# Does heating make a trapped molecule stick more or less?

**Student:** I'm modelling the chlorine step of an etch cycle on Ge(100). Dissociation has a barrier, so heating speeds it up. Why wouldn't sticking rise?

**Lecturer:** Because desorption speeds up too, and sticking depends on the ratio of the two rates. Let's take a model of Cl$_2$ arriving at bare Ge(100). An incoming molecule is trapped in a molecular precursor state with probability $a$, or scatters back with probability $1-a$. A trapped molecule is at the surface temperature $T$ and has two exits:

- desorption, with $k_d=\nu_d\,e^{-E_d/kT}$;
- dissociation into chemisorbed chlorine, with $k_c=\nu_c\,e^{-E_c/kT}$.

Both energies are measured from the bottom of the precursor well. Chemisorbed chlorine stays put, and $a$, $\nu_d$ and $\nu_c$ don't depend on $T$.

**Student:** Could we make it smaller still?

**Lecturer:** Remove desorption and every trapped molecule eventually dissociates, so sticking is $a$. Remove dissociation and it is zero. Neither depends on temperature, so we need both exits.

**Student:** Then solve it. I don't want the ratio put in by hand.

**Lecturer:** Let $p$, $c$ and $g$ be the probabilities that the molecule is in the precursor, chemisorbed, or back in the gas:

$$\dot p=-(k_d+k_c)p,\qquad \dot c=k_c\,p,\qquad \dot g=k_d\,p,$$

with $p(0)=a$, $c(0)=0$ and $g(0)=1-a$. The first equation gives $p=a\,e^{-(k_d+k_c)t}$. Integrating the second gives

$$c(t)=\frac{a\,k_c}{k_d+k_c}\left[1-e^{-(k_d+k_c)t}\right].$$

The initial sticking probability $S_0$ is the long-time limit of $c$:

$$S_0=\frac{a\,k_c}{k_d+k_c}=\frac{a}{1+r},\qquad r=\frac{k_d}{k_c}=\frac{\nu_d}{\nu_c}\,e^{-(E_d-E_c)/kT}.$$

**Student:** And the sign?

**Lecturer:** Differentiate. Since $dr/dT=r\,(E_d-E_c)/kT^2$ and $r/(1+r)=1-S_0/a$,

$$\frac{d\ln S_0}{dT}=-\left(1-\frac{S_0}{a}\right)\frac{E_d-E_c}{kT^2}.$$

The bracket is positive at any finite temperature. So sticking falls on heating if $E_d>E_c$, rises if $E_d<E_c$, and stays constant if the two are equal.

**Student:** I'd like numbers before I believe it.

**Lecturer:** These parameters are assumed, so the results belong to the model and are not measured properties of chlorine on germanium. Take $a=0.8$, $E_d=0.30$ eV, $\nu_d=10^{14}$ s$^{-1}$ and $\nu_c=10^{12}$ s$^{-1}$. For the dissociation barrier assume $E_c=0.20$ eV in case A and $E_c=0.35$ eV in case B. Compare 280 K with 340 K.

| Case | $T$ (K) | $k_d$ (s$^{-1}$) | $k_c$ (s$^{-1}$) | $S_0$ |
|---|---|---|---|---|
| A | 280 | 3.98 × 10⁸ | 2.51 × 10⁸ | 0.309 |
| A | 340 | 3.57 × 10⁹ | 1.08 × 10⁹ | 0.186 |
| B | 280 | 3.98 × 10⁸ | 5.02 × 10⁵ | 0.00101 |
| B | 340 | 3.57 × 10⁹ | 6.49 × 10⁶ | 0.00145 |

Dissociation gets faster in both cases. Yet sticking falls in A and rises in B.

The curve for A slopes down throughout and the one for B climbs, while a third between them, with $E_c=E_d$, stays level. Each shows $S_0$ against $T$ on a logarithmic scale, and only $E_c$ differs from curve to curve: $a=0.8$, $E_d=0.30$ eV and $\nu_d/\nu_c=100$ are held fixed.

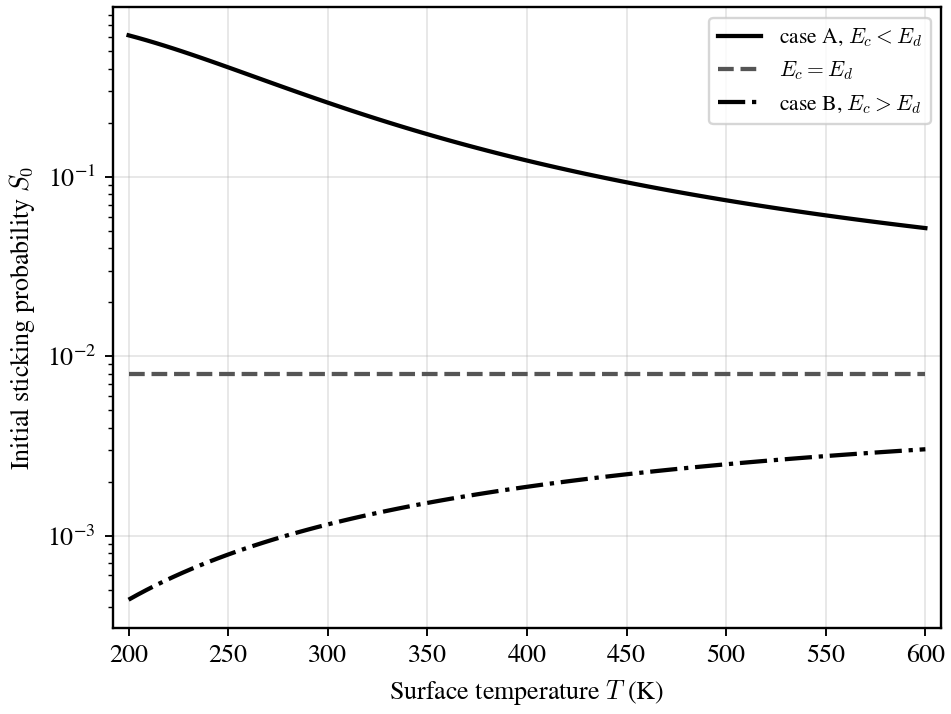

**Student:** Wait. In case A desorption has the higher barrier, but it is still the faster exit. Shouldn't the higher barrier lose?

**Lecturer:** The prefactors help decide which exit is faster at a given temperature. Here $\nu_d/\nu_c=100$, which outweighs the barrier difference at both temperatures. But a constant prefactor ratio drops out of $d\ln r/dT$. It affects how large $S_0$ is and how steeply it changes, but not the sign of the change.

**Student:** Can I get the barrier difference back from the table, without looking at the barriers?

**Lecturer:** Yes, if you know $a$. Form $r=a/S_0-1$ at the two temperatures. The general formula then requires

$$E_d-E_c=\frac{k\,\ln(r_2/r_1)}{1/T_1-1/T_2}.$$

Case A returns 0.100 eV and case B returns −0.0500 eV. These are the differences we put in, signs included.

**Student:** What does the sign mean on an energy diagram?

**Lecturer:** Set the energy of a molecule at rest far from the surface to zero, and assume that desorption has no barrier beyond the well depth. The well bottom is then at $-E_d$, and the top of the dissociation barrier is at $E_c-E_d$. In A that top lies at −0.100 eV, below the gas level. In B it lies at 0.0500 eV, above it. Heating favours the exit with the higher top, as seen from the same well.

**Student:** Here's my best objection. Suppose I watch case A for just 10 ps after trapping. Surely the hotter surface has more chemisorbed chlorine?

**Lecturer:** It does. The time-dependent solution gives $c=0.00200$ at 280 K and $c=0.00848$ at 340 K. As $t\to0$, $c/t\to a\,k_c$, which rises with temperature because $E_c>0$. At that stage most trapped molecules haven't taken either exit. The mean precursor lifetime, $1/(k_d+k_c)$, is 1.54 ns at 280 K and 0.215 ns at 340 K. Sticking counts the final outcomes, so your early count answers a different question.

**Student:** And if trapping itself gets worse on heating?

**Lecturer:** Then the derivative gains a term:

$$\frac{d\ln S_0}{dT}=\frac{d\ln a}{dT}-\left(1-\frac{S_0}{a}\right)\frac{E_d-E_c}{kT^2}.$$

In case B at 280 K, the second term contributes 0.00739 K$^{-1}$. If $\ln a$ falls faster than that per kelvin, sticking falls even though $E_d<E_c$. That's why the simple sign rule needs constant $a$.

**Student:** Does it need constant prefactors as well?

**Lecturer:** No, a constant ratio $\nu_d/\nu_c$ is enough. If instead $\nu_d/\nu_c\propto T^n$, then

$$\frac{d\ln r}{dT}=\frac{E_d-E_c+n\,kT}{kT^2}.$$

With constant $a$, the sign is then set by $E_d-E_c+nkT$. Setting $n=0$ restores the simple rule.

**Student:** So what do I do with this in the chlorine step?

**Lecturer:** At a fixed molecular flux $J$, the initial uptake on the bare surface is $S_0J$ molecules per area and time. Going from 280 K to 340 K multiplies that uptake by 0.602 in case A and by 1.44 in case B. Under the model's premises, a warmer surface starts to chlorinate more slowly when $E_d>E_c$, and more quickly when $E_d<E_c$.